# Choosing a kinetic energy density at an electron gas edge

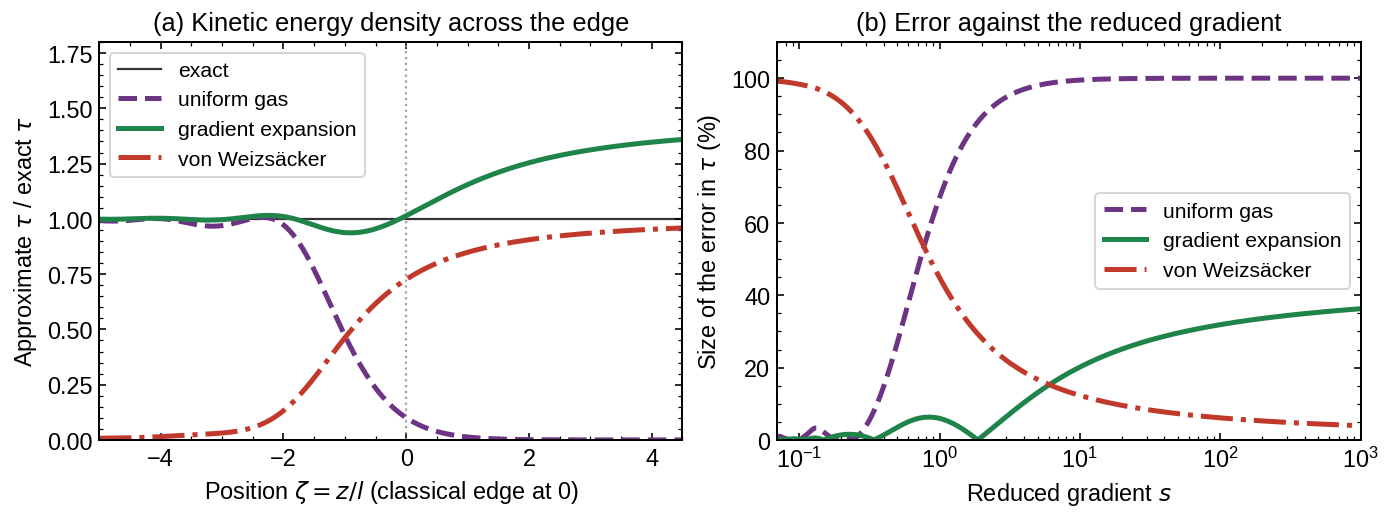

Non-interacting electrons fill a linear potential up to its classical edge, with the confining wall infinitely far inside. The exact positive kinetic energy density $\tau$ comes from the occupied orbitals. The gradient expansion is $\tau_{\rm GE}=\tau_{\rm unif}+\tau_{\rm vW}/9+\nabla^2n/6$, where $n$ is the density, "unif" the uniform gas and "vW" von Weizsäcker. The reduced gradient $s=|\nabla n|/[2(3\pi^2)^{1/3}n^{4/3}]$ rises steadily outward.

## Exercise

1. A functional may use any one of the three forms at each $s$. Over the range drawn, what is the smallest achievable worst error, and does the uniform gas help to lower it?
2. At the $s$ where that worst error occurs, try $w\,\tau_{\rm GE}+(1-w)\,\tau_{\rm vW}$ with $0\le w\le1$. Can it be exact? Find $w$ there and at $s=100$.

## Solution

**1.** Follow the lowest curve in panel (b). Its highest point is the green–red crossing at $s\approx6$, where the error is about 15%. The green hump near $s\approx1$ stays well below this, and red falls beyond the crossing.

The uniform gas does win in places, for instance near $s\approx0.2$, but green is already accurate there, so the worst error is unchanged. Panel (a) shows why this win is narrow: near $\zeta\approx-2.3$ the purple curve peaks barely above the exact line, then falls steeply.

**2.** Panel (b) hides the signs, so use panel (a). Outside the edge, green and red lie on opposite sides of the exact line, and a mixture can cancel their errors. At the crossing the magnitudes are equal, so $w=1/2$.

At $s=100$, panel (b) gives about 32% for green and 6% for red:

$$32w=6(1-w),\qquad w=\frac{6}{38}\approx0.16.$$

The 15% is therefore the price of switching, and a mixture with $s$-dependent weight removes it for this edge. A fixed half-and-half mixture would do worse than switching: at the smallest $s$ drawn, green is almost exact but red is nearly 100% too low, so the mixture falls about 50% short.